# Exponential loss of effective data in reweighted chamber transfer

## 1. Premises and conventions

An etch chamber is cleaned. Wafers processed before the clean form the **source**, wafers processed after it the **target**. Each wafer gives a vector $x\in\mathbb R^d$ of emission-spectrum features.

- **P1.** Source features $X_1,\dots,X_n$ are independent draws from $p=\mathcal N(\mu_s,\Sigma)$. Target features follow $q=\mathcal N(\mu_t,\Sigma)$. The covariance $\Sigma$ is shared and positive definite.
- **P2.** The parameters $\mu_s,\mu_t,\Sigma$ are known, so the density ratio $w(x)=q(x)/p(x)$ can be evaluated without estimation error.
- **P3.** A soft sensor, trained on other wafers and held fixed, predicts a dimension. Let $Y$ be the measured dimension minus this prediction. Before and after the clean, $E[Y\mid X=x]=b(x)$ and $\mathrm{Var}(Y\mid X=x)=\sigma^2>0$. The pairs $(X_i,Y_i)$ are independent.
- **P4.** The function $b$ is linear: $b(x)=b_0+c^{\mathsf T}x$.

P1 and P2 suffice for the effective sample size. P3 and P4 connect it to the error of the soft sensor.

Write $\delta=\mu_t-\mu_s$. The Mahalanobis distance $D\ge 0$ is defined by

$$D^2=\delta^{\mathsf T}\Sigma^{-1}\delta .$$

With $w_i=w(X_i)$, the effective sample size is

$$n_{\rm eff}=\frac{\left(\sum_i w_i\right)^2}{\sum_i w_i^2}.$$

**Claim.** For fixed $D$ and $n\to\infty$,

$$E_p[w^2]=e^{D^2},\qquad \frac{n_{\rm eff}}{n}\to e^{-D^2}\ \text{ almost surely.}$$

## 2. What the effective sample size counts

The quantity wanted is the mean sensor offset after the clean, $\theta=E_q[b(X)]$. Source wafers estimate it through

$$\hat\theta=\frac{\sum_i w_iY_i}{\sum_i w_i}.$$

Given the features, the weights are fixed numbers and the $Y_i$ are independent with variance $\sigma^2$. Hence

$$\mathrm{Var}(\hat\theta\mid X_1,\dots,X_n)=\frac{\sigma^2\sum_i w_i^2}{\left(\sum_i w_i\right)^2}=\frac{\sigma^2}{n_{\rm eff}} .$$

So $n_{\rm eff}$ is the number of equally weighted wafers that would give the same noise variance.

Two bounds follow:

- The Cauchy–Schwarz inequality gives $\left(\sum_i w_i\right)^2\le n\sum_i w_i^2$, hence $n_{\rm eff}\le n$.
- The weights are positive, so the cross terms in $\left(\sum_i w_i\right)^2$ are nonnegative, hence $n_{\rm eff}\ge 1$.

Multiplying all weights by one positive constant leaves $n_{\rm eff}$ unchanged.

## 3. The log weight is linear

The shared covariance makes the normalising factors of $p$ and $q$ equal, so they cancel in the ratio. With $z=x-\mu_s$,

$$\log w=-\tfrac12(z-\delta)^{\mathsf T}\Sigma^{-1}(z-\delta)+\tfrac12 z^{\mathsf T}\Sigma^{-1}z .$$

Expand the first term. The parts quadratic in $z$ cancel, and the symmetry of $\Sigma^{-1}$ combines the two cross terms:

$$\log w=\delta^{\mathsf T}\Sigma^{-1}z-\tfrac12D^2 .$$

Under $p$, $z$ has mean zero and covariance $\Sigma$. The linear term therefore has variance $\delta^{\mathsf T}\Sigma^{-1}\Sigma\Sigma^{-1}\delta=D^2$, and

$$\log w\sim\mathcal N\!\left(-\tfrac12D^2,\;D^2\right)\quad\text{under }p.$$

The weights are lognormal, and their distribution depends on the means and the covariance through $D$ alone.

## 4. All moments from one completed square

Let $\gamma$ be real. Apart from the normalising factor of $p$, the product $p\,w^\gamma$ has the exponent

$$-\tfrac12z^{\mathsf T}\Sigma^{-1}z+\gamma\,\delta^{\mathsf T}\Sigma^{-1}z-\tfrac12\gamma D^2 .$$

Completing the square turns this into

$$-\tfrac12(z-\gamma\delta)^{\mathsf T}\Sigma^{-1}(z-\gamma\delta)+\tfrac12\gamma^2D^2-\tfrac12\gamma D^2 .$$

The first term is the exponent of a normal density with mean $\mu_s+\gamma\delta$ and covariance $\Sigma$. Its normalising factor is that of $p$. Therefore

$$p(x)\,w(x)^\gamma=e^{\gamma(\gamma-1)D^2/2}\;p_\gamma(x),\qquad p_\gamma=\mathcal N(\mu_s+\gamma\delta,\Sigma). \tag{A}$$

Integrate over $x$, using $\int p_\gamma\,dx=1$:

$$M(\gamma)=E_p[w^\gamma]=e^{\gamma(\gamma-1)D^2/2}. \tag{B}$$

The integer cases needed below are

$$M(1)=1,\quad M(2)=e^{D^2},\quad M(3)=e^{3D^2},\quad M(4)=e^{6D^2}.$$

The value of $M(2)$ is the first part of the claim. Identity (A) also locates the second moment: the mass of $p\,w^2$ is centred at $\mu_s+2\delta$, beyond the target mean by one further shift $\delta$.

## 5. The limit

Divide numerator and denominator of $n_{\rm eff}$ by $n^2$, and multiply the result by $1/n$ on both sides where needed:

$$\frac{n_{\rm eff}}{n}=\frac{A_n^2}{B_n},\qquad A_n=\frac1n\sum_i w_i,\qquad B_n=\frac1n\sum_i w_i^2 .$$

The $w_i$ are independent and identically distributed, and $M(1)$ and $M(2)$ are finite. The strong law of large numbers gives $A_n\to1$ and $B_n\to e^{D^2}$ almost surely. The map $(A,B)\mapsto A^2/B$ is continuous at $(1,e^{D^2})$, so

$$\frac{n_{\rm eff}}{n}\to\frac{1}{e^{D^2}}=e^{-D^2}.$$

This proves the second part of the claim. In the same asymptotic sense, an effective size $m$ calls for $n=m\,e^{D^2}$ source wafers.

## 6. Spread around the limit

The realised $n_{\rm eff}$ varies with the sample. Take the logarithm:

$$\log\frac{n_{\rm eff}}{n}=2\log A_n-\log B_n .$$

At $(1,e^{D^2})$ the gradient of the right-hand side is $(2,-e^{-D^2})$. Since $M(4)$ is finite, the central limit theorem applies jointly to $A_n$ and $B_n$. The delta method then gives

$$\sqrt n\left(\log\frac{n_{\rm eff}}{n}+D^2\right)\to\mathcal N(0,\tau^2)\ \text{ in distribution},$$

$$\tau^2=4\,\mathrm{Var}(w)-4e^{-D^2}\mathrm{Cov}(w,w^2)+e^{-2D^2}\mathrm{Var}(w^2).$$

From (B),

- $\mathrm{Var}(w)=e^{D^2}-1$,
- $\mathrm{Cov}(w,w^2)=e^{3D^2}-e^{D^2}$,
- $\mathrm{Var}(w^2)=e^{6D^2}-e^{2D^2}$.

Substitute and collect the constants $-4+4-1=-1$:

$$\tau^2=e^{4D^2}-4e^{2D^2}+4e^{D^2}-1 .$$

The asymptotic standard deviation of $\log n_{\rm eff}$ is $\tau/\sqrt n$.

## 7. How features build up the distance

**Independent features.** If $\Sigma$ is diagonal with entries $s_j^2$, set $u_j=\delta_j/s_j$. Then $D^2=\sum_ju_j^2$ and

$$e^{-D^2}=\prod_{j=1}^{d}e^{-u_j^2}.$$

If every standardised shift equals $u$, the retained fraction is $e^{-du^2}$. It falls exponentially with the number of features when $u\ne0$.

**Two correlated features.** Let the correlation be $\rho$ with $|\rho|<1$. In standardised coordinates the covariance and its inverse are

$$C=\begin{pmatrix}1&\rho\\\rho&1\end{pmatrix},\qquad C^{-1}=\frac1{1-\rho^2}\begin{pmatrix}1&-\rho\\-\rho&1\end{pmatrix}.$$

Therefore

$$D^2=\frac{u_1^2-2\rho u_1u_2+u_2^2}{1-\rho^2}. \tag{C}$$

Subtract the distance squared of feature 1 alone:

$$D^2-u_1^2=\frac{(u_2-\rho u_1)^2}{1-\rho^2}\ge0 .$$

Adding feature 2 thus cannot raise the asymptotic retained fraction. It leaves that fraction unchanged when $u_2=\rho u_1$, the shift that the correlation predicts from feature 1. For $\rho>0$, shifts of opposite sign make the cross term in (C) positive and increase the loss.

## 8. Total error of the transferred offset

Section 2 treated the noise at fixed features. The features themselves are also sampled. Write

$$\sqrt n(\hat\theta-\theta)=\frac{n^{-1/2}\sum_iw_i(Y_i-\theta)}{A_n}.$$

Each term of the numerator has mean $E_p[w(b-\theta)]=E_q[b-\theta]=0$. The denominator tends to 1. By the central limit theorem and Slutsky's theorem, the limit is normal with mean zero and variance

$$V=E_p[w^2(Y-\theta)^2]=E_p\!\left[w^2\left(\sigma^2+(b-\theta)^2\right)\right].$$

Use (A) with $\gamma=2$:

$$V=e^{D^2}\left(\sigma^2+E_{p_2}[(b-\theta)^2]\right).$$

By P4, $b(x)-\theta=c^{\mathsf T}(x-\mu_t)$. Under $p_2$ the vector $x-\mu_t$ has mean $\delta$ and covariance $\Sigma$. Its second moment along $c$ is variance plus squared mean, so

$$V=e^{D^2}\left[\sigma^2+c^{\mathsf T}\Sigma c+(c^{\mathsf T}\delta)^2\right]. \tag{D}$$

The factor $e^{D^2}$ multiplies the entire variance. The asymptotic standard error of $\hat\theta$ is $\sqrt{V/n}$.

## 9. Partial reweighting

Replace $w_i$ by $w_i^\gamma$ with $0\le\gamma\le1$. The argument of Section 5 now gives the retained fraction

$$\frac{M(\gamma)^2}{M(2\gamma)}=e^{\gamma(\gamma-1)D^2-\gamma(2\gamma-1)D^2}=e^{-\gamma^2D^2}.$$

By (A), the weighted source represents $p_\gamma$, whose mean lies at distance $(1-\gamma)D$ from the target mean. The weighted average of $Y$ tends to $b_0+c^{\mathsf T}(\mu_s+\gamma\delta)$, while $\theta=b_0+c^{\mathsf T}(\mu_s+\delta)$. The limiting bias is

$$-(1-\gamma)\,c^{\mathsf T}\delta .$$

Reducing $\gamma$ retains more effective wafers when $D>0$, and leaves a larger bias when $c^{\mathsf T}\delta\ne0$.

## 10. Illustration: emission spectra around an etcher clean

**Model.** There are $n=$ 4000 source wafers with measured dimensions. The two features are natural logarithms of the intensities of two emission bands, each divided by a fixed reference intensity. All parameters below are assumed, and the results belong to this model.

- Standard deviations: $s_1=$ 0.02, $s_2=$ 0.03. Correlation: $\rho=$ 0.6.
- Mean shifts at the clean: feature 1 rises by 0.012, feature 2 falls by 0.012.
- Sensor offset slopes: $c_1=$ 10 nm and $c_2=-$5 nm per unit of log intensity.
- Residual standard deviation: $\sigma=$ 0.5 nm.

**Distance.** The standardised shifts are $u_1=$ 0.600 and $u_2=$ −0.400. Equation (C) gives $D^2=$ 1.26, so $D=$ 1.12.

**Effective data.** The second moment of the weights is $e^{D^2}=$ 3.53. The retained fraction is 0.283, and the asymptotic effective size is

$$n\,e^{-D^2}=1130\ \text{wafers}.$$

The asymptotic standard deviation of $\log n_{\rm eff}$ is $\tau/\sqrt n=$ 0.173. With the same shifts and standard deviations but $\rho=0$, the effective size would be 2380 wafers; the correlation accounts for the difference. An effective size of 4000 would call for 1.41 × 10⁴ source wafers.

Each curve touches the level of feature 1 alone at a single correlation and lies below it everywhere else. Plotted is the retained fraction $e^{-D^2}$ against $\rho$ for $u_1=$ 0.600 and two shifts of feature 2, the fall assumed here, $u_2=$ −0.400, and a rise of the same size. The contact lies at $\rho=u_2/u_1$, which is −0.667 for the fall and 0.667 for the rise, so the model's positive correlation costs far more data when the two features shift in opposite directions.

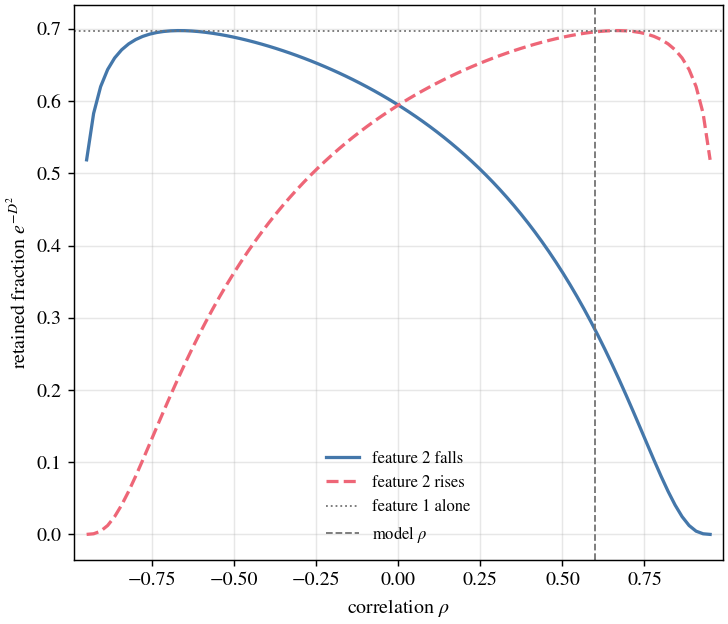

**Bias against variance.** The choices $\gamma=0$ (no weighting), $\gamma=1/2$ and $\gamma=1$ (full weighting) compare as follows.

| $\gamma$ | $n\,e^{-\gamma^2D^2}$ | Remaining distance | Limiting bias (nm) |
|---|---|---|---|
| 0 | 4000 | 1.12 | −0.180 |
| 1/2 | 2920 | 0.562 | −0.0900 |
| 1 | 1130 | 0 | 0 |

From (D), full weighting has an asymptotic standard error of 0.0165 nm. This is smaller than the magnitude of the unweighted bias, 0.180 nm. In this model, full weighting therefore removes a bias larger than the standard error it leaves, while the effective sample falls from 4000 to 1130 wafers.